# Orientation states of a ferroelectric memory cell: solution key

## Question

A model memory cell stores its data in a single crystal that has the symmetry change of KH₂PO₄, from the parent point group $G=\bar42m$ to the ferroelectric point group $F=mm2$. The transition is proper: the polarisation is the order parameter, and $F$ consists of the operations of $G$ that leave it unchanged.

**Axes.** The parent axes are $x,y,z$. In the symbol $\bar42m$ the fourfold inversion axis is along $z$, the twofold axes are along $x$ and $y$, and the mirrors have their normals along $[110]$ and $[1\bar10]$. The polarisation is $(0,0,P)$. The normals of the two mirrors of $mm2$ are called $X$ and $Y$.

**Strain.** Strains are small and first order. The in-plane strain is $\varepsilon_{XX}=\eta/2$, $\varepsilon_{YY}=-\eta/2$, $\varepsilon_{XY}=0$, and all other strain components are held at zero. Lengths are compared with those of the parent crystal.

**Energy density.** For the two variables $P$ and $\eta$,

$$f=\tfrac12\alpha P^2+\tfrac14\beta P^4+\tfrac12c\,\eta^2-hP\eta ,\qquad \beta,c,h>0,\quad \alpha<h^2/c .$$

The coefficients are assumed values of the model: $\alpha$ = -1 × 10⁸ V m/C, $\beta$ = 10¹¹ V m⁵/C³, $c$ = 6 GPa and $h$ = 1 V/nm. The cell has edges along $x$ and $y$, each of length $L$ = 5000 nm in the parent phase.

- **(a)** Find the spontaneous values $P_0$ and $\eta_0$. *(three marks)*
- **(b)** Find the number $q$ of orientation states, and the number of bits that a single-domain cell can hold in its orientation. *(four marks)*
- **(c)** Find the change in length of the edge along $x$, and the planes of the stress-free walls between states of opposite strain. *(three marks)*

Orientation states are the images of one ferroelectric state under $G$. States that differ by a lattice translation alone count as one.

## Part (a)

Completing two squares gives

$$f=\tfrac12c\left(\eta-\frac{hP}{c}\right)^2+\tfrac14\beta\,(P^2-P_0^2)^2-\tfrac14\beta P_0^4,\qquad P_0^2=\frac{h^2/c-\alpha}{\beta}.$$

Both squares vanish at $P=P_0$ and $\eta=\eta_0=hP_0/c$, so this point is a minimum. With the assumed coefficients, $P_0$ = 0.0516 C/m² and $\eta_0$ = 0.861 percent.

## Parts (b) and (c): an attempt that is wrong

> **WRONG. The answers in this section earn no marks for (b) and (c).**
>
> **W1.** The group $mm2$ has two perpendicular mirrors that contain the polar axis. The parent crystal has perpendicular axes $x$ and $y$. Therefore $X=x$ and $Y=y$.
>
> **W2.** The state found in (a) then has polarisation $(0,0,P_0)$ and strain $\varepsilon_{xx}=\eta_0/2$, $\varepsilon_{yy}=-\eta_0/2$, $\varepsilon_{xy}=0$.
>
> **W3.** Operations of $G$ produce the other states. The twofold rotation about $x$ reverses $P$ and keeps the strain. The mirror that exchanges $x$ and $y$ keeps $P$ and reverses $\eta$. The operation $\bar4$ reverses both. The states are
>
> $$(P_0,\eta_0),\quad(-P_0,\eta_0),\quad(P_0,-\eta_0),\quad(-P_0,-\eta_0).$$
>
> **W4.** Hence $q$ = 4, and the cell holds two bits. The edge along $x$ grows by $L\eta_0/2$ = 21.5 nm when $\eta=\eta_0$. Walls between states of opposite $\eta$ lie in the planes $x=y$ and $x=-y$.

## The symptom

Two checks expose the attempt.

**Counting.** Lagrange's theorem requires the number of cosets of $F$ in $G$, multiplied by the order of $F$, to equal the order of $G$. The attempt has four states and a group $mm2$ of order 4, and the product is 16. The order of $\bar42m$ is eight.

**Energy.** States related by an operation of $G$ must have equal energy density, because the energy of the crystal is invariant under its parent group. The formula for $f$ gives instead

$$f(P_0,-\eta_0)-f(P_0,\eta_0)=2hP_0\eta_0 ,$$

which is 0.889 J/cm³ for the model. The mirror used in W3 belongs to $G$ and carries the first state into the third. With $X=x$ and $Y=y$ the given $f$ is therefore not invariant under $G$, so this choice of axes contradicts the energy density in the question.

Each strain has its energy minimum at only one sign of the polarisation: $\eta_0$ at $P_0$, and $-\eta_0$ at $-P_0$. The curves show $f$ against $P$ with the strain held at $\eta=\pm\eta_0$, where $\eta_0$ = 0.861 percent, and with the assumed coefficients of the question. The other two states listed in W3 lie higher by 0.889 J/cm³.

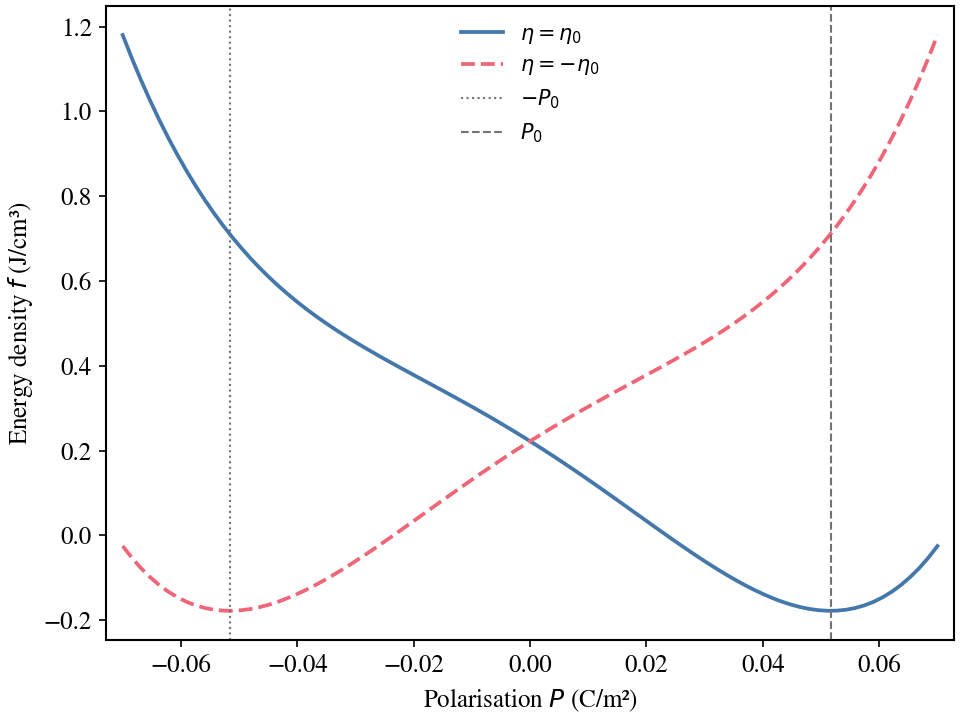

## The faulty line

The faulty line is **W1**. It takes the symbol $mm2$ as a full description of $F$ and ignores how $F$ lies inside $G$.

A mirror with its normal along $x$ is the map $(x,y,z)\to(-x,y,z)$. Its matrix is diagonal with determinant $-1$. The operations of $\bar42m$ with diagonal matrices are the identity and the three twofold rotations, and these all have determinant $+1$. The mirror assumed in W1 is thus absent from $G$, and so is the one with its normal along $y$. The group drawn in W1 is of type $mm2$, but it is not a subgroup of this parent.

Lines W2 to W4 follow correctly from W1. They describe a state whose symmetry within $G$ is the group 2 along $z$, as the table below shows. That is a different Aizu species. An Aizu species is specified by $G$, by $F$ and by the orientation of $F$ inside $G$; subgroups carried into each other by an operation of $G$ belong to the same species.

## The mended derivation

### 1. The general count

Let $S$ be one ferroelectric state and $F$ the set of operations of $G$ that leave $S$ unchanged. Two operations $g$ and $g'$ produce the same state when $gS=g'S$, which means $g^{-1}g'S=S$, or $g^{-1}g'\in F$. This is the condition for $g$ and $g'$ to lie in the same left coset of $F$. States and cosets therefore correspond one to one, and

$$q=\frac{|G|}{|F|}.$$

The same argument applies to a single tensor $T$, such as the polarisation or the strain. Its number of distinct values is

$$q_T=\frac{|G|}{|\mathrm{Stab}_G(T)|},$$

where $\mathrm{Stab}_G(T)$ contains the operations of $G$ that leave $T$ unchanged. Since $F$ leaves every tensor property of $S$ unchanged, $F$ is contained in $\mathrm{Stab}_G(T)$, and $q_T\le q$. For a proper ferroelectric $F=\mathrm{Stab}_G(\mathbf P)$, so $q_P=q$.

### 2. The operations of the parent

The table lists the eight operations and the sign that each gives to three quantities.

| Operation | Image of $(x,y,z)$ | $P$ | $\varepsilon_{xy}$ | $\varepsilon_{xx}-\varepsilon_{yy}$ |
|---|---|---|---|---|
| $1$ | $(x,y,z)$ | $+$ | $+$ | $+$ |
| $2_z$ | $(-x,-y,z)$ | $+$ | $+$ | $+$ |
| $2_x$ | $(x,-y,-z)$ | $-$ | $-$ | $+$ |
| $2_y$ | $(-x,y,-z)$ | $-$ | $-$ | $+$ |
| $\bar4$ | $(y,-x,-z)$ | $-$ | $-$ | $-$ |
| $\bar4^{-1}$ | $(-y,x,-z)$ | $-$ | $-$ | $-$ |
| $m$ | $(y,x,z)$ | $+$ | $+$ | $-$ |
| $m'$ | $(-y,-x,z)$ | $+$ | $+$ | $-$ |

If $s_g$ and $t_g$ are the signs in two columns, the number of operations that keep both quantities is

$$n=\tfrac14\sum_{g\in G}(1+s_g)(1+t_g),$$

because each term of the sum is four when both signs are $+$ and zero otherwise.

For $P$ and $\varepsilon_{xy}$ the sum gives $n$ = 4. For $P$ and $\varepsilon_{xx}-\varepsilon_{yy}$ it gives $n$ = 2, with the operations $1$ and $2_z$. The second result is the group that the wrong attempt used without naming it, and $|G|/n$ = 4 is its count.

### 3. The subgroup in its true orientation

The operations that keep $P$ are

$$F=\{1,\,2_z,\,m,\,m'\}.$$

This is $mm2$, with mirror normals along $[1\bar10]$ and $[110]$. These directions are turned by 45° from the parent axes. No other choice of $F$ is open for a polarisation along $z$, since the table fixes all its members.

The count is $q=|G|/|F|$ = 2. The two cosets are $F$ and

$$2_xF=\{2_x,\,2_y,\,\bar4,\,\bar4^{-1}\}.$$

Each operation of the second coset reverses $P$.

### 4. The strain in parent axes

Label the parent axes so that $X$ is along $[110]$ and $Y$ along $[\bar110]$. A quarter turn of the axes about $z$ exchanges the two mirror normals, so this labelling is available. The unit vectors are $\mathbf X=(1,1,0)/\sqrt2$ and $\mathbf Y=(-1,1,0)/\sqrt2$, and

$$\boldsymbol\varepsilon=\frac{\eta}{2}\left(\mathbf X\mathbf X^{T}-\mathbf Y\mathbf Y^{T}\right)
=\frac{\eta}{2}\begin{pmatrix}0&1&0\\1&0&0\\0&0&0\end{pmatrix}.$$

Therefore $\varepsilon_{xx}=\varepsilon_{yy}=0$ and $\eta=2\varepsilon_{xy}$, which is the Voigt shear $\varepsilon_6$. The spontaneous strain is a shear in the parent axes.

The table shows that $\varepsilon_{xy}$ and $P$ change sign together under every operation. The product $P\eta$ is thus invariant under $G$, as the term $-hP\eta$ in the energy requires. The two states are

$$(P_0,\eta_0)\quad\text{and}\quad(-P_0,-\eta_0).$$

They are also the two points at which both squares in part (a) vanish, so the energy and the coset count agree. Polarisation and strain each take two distinct values, and reversing one reverses the other.

### 5. Bits, edge and walls

A single-domain cell with $q$ distinguishable orientations holds $\log_2q$ bits. For $q=2$ this is one bit.

The relative change in length of the edge along $x$ is $\varepsilon_{xx}=0$, so to first order the edge keeps its length. The angle between the edges along $x$ and $y$ changes instead. For $P=P_0$ it falls below a right angle by $2\varepsilon_{xy}=\eta_0$, which is 0.493°.

A stress-free planar wall needs every segment $\mathbf u$ in its plane to have the same length in both states. To first order this means $\mathbf u^T\Delta\boldsymbol\varepsilon\,\mathbf u=0$, where $\Delta\boldsymbol\varepsilon$ is the difference of the two strains. Here

$$\mathbf u^T\Delta\boldsymbol\varepsilon\,\mathbf u=2\eta_0u_xu_y .$$

This vanishes on the planes $x=0$ and $y=0$, which are the wall planes. Their normals are perpendicular to the polarisation in both states, so these walls carry no polarisation charge.

With the strain of W2 the same expression would be $\eta_0(u_x^2-u_y^2)$, which vanishes on $x=y$ and $x=-y$. This is how the wrong orientation of $F$ passed into the wall planes.

### 6. Species that share the same symbols

The parent $\bar42m$ also shows why a pair of symbols does not specify a species. It has two kinds of subgroup of type 2:

- **Axis along $z$.** The index is 4, but a polarisation along $z$ has two distinct values. Its stabiliser is $mm2$, so polarisation along $z$ alone cannot lower the symmetry to this group.
- **Axis along $x$.** The index is again 4. A polarisation along $x$ has this group as its stabiliser and takes four values, along $\pm x$ and $\pm y$. Polarisation along $x$ alone can therefore lower the symmetry to this group.

No operation of $\bar42m$ carries the $z$ axis into the $x$ axis, so the two subgroups define different species with the same $G$, the same type of $F$ and the same $q$.

The cubic parent $m\bar3m$ follows the same rule. Its operations are the permutations of the three coordinates combined with independent sign changes, 48 in all. Two vectors are images of each other when their components have the same absolute values, apart from order. For integer vectors of squared length 1, 2, 3 or 6 there is one such set of absolute values in each case, so counting the vectors counts the states.

| Direction of $\mathbf P$ | $F$ (Schoenflies symbol) | Order of $F$ | Number of states |
|---|---|---|---|
| $[100]$ | $C_{4v}$ | 8 | 6.0 |
| $[110]$ | $C_{2v}$ | 4 | 12 |
| $[111]$ | $C_{3v}$ | 6 | 8.0 |
| $[211]$ | $C_s$ | 2 | 24 |

Orientation matters here as well. A subgroup $mm2$, or $C_{2v}$, with its twofold axis along $[001]$ has the same index as the one in the table, but a polarisation along $[001]$ has a stabiliser of type $C_{4v}$ and takes six values.

## The size of the error

| Quantity | Wrong attempt | Correct answer |
|---|---|---|
| Orientation states $q$ | 4 | 2 |
| Bits in a single-domain cell | 2 | 1 |
| Change of the edge along $x$ for $\eta=\eta_0$ | 21.5 nm | none |
| Change of the angle between the edges for $\eta=\eta_0$ | none | −0.493° |
| Wall planes | $x=\pm y$ | $x=0$ and $y=0$ |

For the change from $\bar42m$ to $mm2$, the slip doubles the number of orientation states and adds one bit that the cell does not have. It also turns the strain axes and the wall planes by 45°. The counts and the turn follow from symmetry. The edge and angle values depend on the assumed coefficients and belong to the model.